SOLUTION KEY: HALF-SELECT DISTURBANCE IN A PROTON-INSERTION MEMORY

PROBLEM

A model memory cell has a Pd gate, a proton-conducting electrolyte and an insertion channel. Writing moves protons through the electrolyte into the channel, while electrons reach the channel through the outer circuit. One symmetric charge-transfer interface controls the rate, and its current density is

j(η) = 2 j0 sinh(qη/2kT).

Here q is the positive elementary charge, k is the Boltzmann constant, T is the absolute temperature and j0 is the exchange current density. Each insertion event transfers one elementary charge. Positive η drives insertion, and positive j is an insertion current.

In the half-voltage scheme the selected row is held at +V/2, the selected column at −V/2 and all other lines at zero. The selected cell then receives V. The other cells on the selected row and column receive V/2 and are called half-selected. Take the overpotential to be η in the selected cell and η/2 in a half-selected cell. The disturbance ratio is defined for η ≠ 0 as

R(η) = j(η)/j(η/2).

(a) Derive R from the one-way rates of insertion and extraction.
(b) Derive R again from the differential equation obeyed by the current curve.
(c) State what each route assumes, and what the half-voltage scheme adds.
(d) Evaluate R at T = 300 K and find the number of half-select pulses that a cell tolerates.
(e) Find how R changes with temperature, and compare it with the ratio in a one-third-voltage scheme.

Result to be shown: R(η) = 2 cosh(qη/4kT).

The abbreviation u = qη/kT is used throughout. Halving η halves u.

(a) FIRST ROUTE: ONE-WAY RATES

Step 1. The barrier.
The overpotential lowers the energy of the inserted state, relative to the state before insertion, by qη. For a symmetric barrier the top is lowered by half of this amount. The barrier against insertion therefore falls by qη/2. The barrier against extraction, measured from the inserted state, rises by qη − qη/2 = qη/2.

Step 2. The one-way currents.
Let j₊ be the insertion current density and j₋ the extraction current density, both counted as positive. Each is thermally activated, with a prefactor independent of η. At η = 0 the net current vanishes, so both equal j0. Hence

j₊ = j0 exp(u/2),
j₋ = j0 exp(−u/2).

Their difference is 2 j0 sinh(u/2), which is the law given in the problem.

Step 3. The surviving fraction.
The ratio of the one-way currents is j₋/j₊ = exp(−u). The net current is therefore the insertion current times the fraction that extraction does not cancel:

j(η) = j₊ − j₋ = j0 exp(u/2) [1 − exp(−u)].

At half the overpotential, u is replaced by u/2:

j(η/2) = j0 exp(u/4) [1 − exp(−u/2)].

Step 4. The quotient.
Division removes j0 and leaves two factors:

R = exp(u/4) × [1 − exp(−u)]/[1 − exp(−u/2)].

The numerator of the second factor is a difference of squares:

1 − exp(−u) = [1 − exp(−u/2)] [1 + exp(−u/2)].

For η ≠ 0 the common bracket is not zero and cancels. Thus

R = exp(u/4) [1 + exp(−u/2)]
  = exp(u/4) + exp(−u/4)
  = 2 cosh(u/4).

With u = qη/kT this is R(η) = 2 cosh(qη/4kT).

Reading of the two factors.
For η > 0, the factor exp(u/4) is the gain in the one-way insertion current. The factor 1 + exp(−u/2) is the gain from weaker cancellation by extraction. As η tends to zero the first factor tends to 1 and the second to 2, so R tends to 2. This is the ratio of a linear current law. Since cosh(u/4) > 1 for every η ≠ 0, R is larger than 2 at every nonzero overpotential.

(b) SECOND ROUTE: THE CURVATURE OF THE CURRENT CURVE

This route uses the net current curve and does not divide it into one-way currents.

Step 1. The differential equation.
Write κ = q/2kT. Two differentiations of j(η) = 2 j0 sinh(κη) give

j″(η) = κ² j(η), with j(0) = 0.

Step 2. The symmetric sum.
Choose a fixed overpotential a and define

s(δ) = j(a + δ) + j(a − δ).

Two differentiations with respect to δ give

s″(δ) = j″(a + δ) + j″(a − δ) = κ² s(δ).

The starting values are

s(0) = 2 j(a),
s′(0) = j′(a) − j′(a) = 0.

Step 3. The solution and its uniqueness.
The function 2 j(a) cosh(κδ) satisfies the same equation and has the same starting values. Let w(δ) be the difference between s(δ) and this function. Then w″ = κ²w, with w(0) = 0 and w′(0) = 0.

Put p = w′ + κw. Its derivative is

p′ = w″ + κw′ = κ²w + κw′ = κp.

Hence p exp(−κδ) has zero derivative and is constant. Its value at δ = 0 is zero, so p = 0 for every δ. This leaves w′ = −κw, which makes w exp(κδ) constant. Its value at δ = 0 is also zero, so w = 0 for every δ. Therefore

j(a + δ) + j(a − δ) = 2 j(a) cosh(κδ).

Step 4. The half-select case.
Set δ = a. The second term on the left becomes j(0), which is zero, and

j(2a) = 2 j(a) cosh(κa).

Now set a = η/2. Then κa = qη/4kT, and for η ≠ 0 division by j(η/2) gives

R(η) = j(η)/j(η/2) = 2 cosh(qη/4kT).

This agrees with part (a).

(c) WHAT EACH ROUTE ASSUMES

First route.

1. Each insertion event is a single activated step that carries one elementary charge. This fixes the ratio j₋/j₊ = exp(−qη/kT).

2. The barrier is symmetric. This fixes the factor exp(u/2) in j₊. If a fraction α of qη lowers the insertion barrier instead, the one-way currents are j0 exp(αu) and j0 exp[−(1 − α)u]. Steps 3 and 4 then give

R_α = exp(αu/2) [1 + exp(−u/2)]
    = 2 exp[(α − 1/2)u/2] cosh(u/4).

The symmetric result returns at α = 1/2.

3. The exchange current density j0 is the same in the two cells compared. If the values differ, R is multiplied by j0 of the selected cell divided by j0 of the half-selected cell.

Second route.

1. The current curve obeys j″ = κ²j with constant κ = q/2kT over the whole interval from 0 to η. Symmetry enters here. For the general fraction α, with derivatives taken with respect to u, the equation is

j″ − (2α − 1) j′ − α(1 − α) j = 0.

Its first-derivative term vanishes at α = 1/2.

2. The current vanishes at zero overpotential. This removes j(0) in step 4.

3. The current at η/2 is not zero, so the division is allowed. The value of j0 is not needed, but the same curve must describe both cells.

What the half-voltage scheme adds.

The derivations concern overpotentials, while the array applies voltages. Suppose first that the cell has an equilibrium voltage V_eq and no resistive voltage drop. The selected cell has η = V − V_eq, and the half-selected cell has V/2 − V_eq. The latter differs from η/2 by −V_eq/2. Half the voltage therefore gives half the overpotential when V_eq = 0.

Suppose next that V_eq = 0 but that a series resistance ρ, referred to unit area, is present. For V > 0 the selected cell obeys η + ρ j(η) = V. Because R > 2, the current j(η/2) is less than j(η)/2, and so

η/2 + ρ j(η/2) < V/2.

The left side increases with overpotential. The half-selected cell must therefore settle above η/2, and its current exceeds j(η/2). The ratio of the two cell currents is then smaller than R(η). The equality of that ratio with R(η) thus rests on the premise ρ = 0.

Equal ratio of writing times.

The result also holds for the time needed to write a given state when j0 depends on the filled fraction x of the channel sites. Let N be the number of sites per unit area, and hold the overpotential fixed during writing. Charge conservation gives

qN dx/dt = 2 j0(x) sinh(u/2).

The time from x₁ to x₂ is

t(η) = [qN/(2 sinh(u/2))] ∫ dx/j0(x), with limits x₁ and x₂.

For positive j0(x) and a finite integral, the integral is the same at η and η/2. Hence t(η/2)/t(η) = sinh(u/2)/sinh(u/4) = R(η). Holding η fixed requires the applied voltage to follow any change of V_eq with x.

(d) NUMBERS AND PULSE COUNT

The following values come from the model law at 300 K. The columns give the overpotential, the two current densities in units of j0, and their ratio.

η = 0.2 V: j(η)/j0 = 47.8; j(η/2)/j0 = 6.77; R = 7.06
η = 0.3 V: j(η)/j0 = 331; j(η/2)/j0 = 18.1; R = 18.2
η = 0.4 V: j(η)/j0 = 2290; j(η/2)/j0 = 47.8; R = 47.9
η = 0.5 V: j(η)/j0 = 1.58 × 10⁴; j(η/2)/j0 = 126; R = 126

The effect of asymmetry follows from R_α. For an assumed α = 0.4 at η = 0.4 V, the ratio is 22.1 instead of 47.9.

For the pulse count, let all pulses have the same duration and sign, let j0 be constant, and let η = 0 between pulses. One full-select pulse inserts a charge Q per unit area. One half-select pulse inserts Q/R, and n of them insert nQ/R. If the permitted disturbance is a fraction f of Q, the condition is

n/R ≤ f, or n ≤ fR.

With f = 10 % and η = 0.4 V, the product fR is 4.79. The largest permitted whole number of half-select pulses is 4.

The inverse problem asks for the overpotential at which n pulses just meet the limit. Setting 2 cosh(qη/4kT) = n/f gives, for n/f > 2,

η = (4kT/q) arcosh(n/2f).

For n = 100 and the same f, the required ratio is 1000 and the required overpotential is 0.714 V.

(e) TEMPERATURE AND THE ONE-THIRD-VOLTAGE SCHEME

Temperature.
At fixed η, the derivative of u with respect to T is −u/T. The chain rule applied to ln R = ln[2 cosh(u/4)] gives

d(ln R)/dT = −(u/4T) tanh(u/4).

The product u tanh(u/4) is positive for either sign of η ≠ 0, so R falls as the temperature rises. At η = 0.4 V it falls from 47.9 at 300 K to 25.2 at 360 K. The exchange current density cancels at each temperature, so its own temperature dependence does not enter R.

One-third-voltage scheme.
Hold the selected row at V, the selected column at 0, the other rows at V/3 and the other columns at (2/3)V. Every cell other than the selected one then has a voltage of magnitude V/3:

selected row, other column: V − (2/3)V = V/3;
other row, selected column: V/3 − 0 = V/3;
other row, other column: V/3 − (2/3)V = −V/3.

Take V_eq = 0 and no resistive drop, so that these voltages are overpotentials. The addition formula of part (b), with centre 2a and shift a, gives

j(3a) + j(a) = 2 j(2a) cosh(κa).

Insert j(2a) = 2 j(a) cosh(κa) and set a = η/3. Since κa = qη/6kT,

j(η)/j(η/3) = 4 cosh²(qη/6kT) − 1.

At η = 0.4 V and 300 K this ratio is 175, compared with 47.9 for half selection. Cells on neither selected line carry a current of the same magnitude as the other disturbed cells but of opposite sign, because j is an odd function of η.

The advantage of the one-third-voltage scheme widens as η grows, while heating lowers the half-select ratio at every nonzero overpotential. The curves show j(η)/j(η/3) at 300 K and j(η)/j(η/2) at 300 K and 360 K against the overpotential of the selected cell, with V_eq = 0 and no resistive drop. Towards η = 0 they level off at 3 for the one-third-voltage scheme and at 2 for half selection, the ratios of a linear current law.

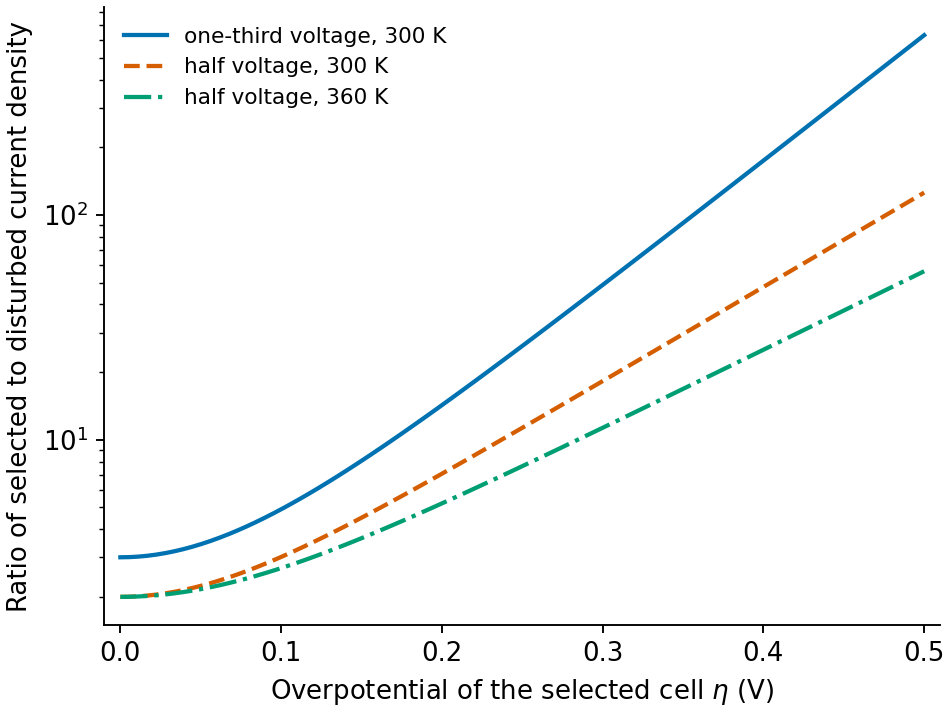

FINAL ANSWER

For one symmetric charge-transfer interface with the same j0 and T in both cells, and for η ≠ 0,

j(η)/j(η/2) = 2 cosh(qη/4kT).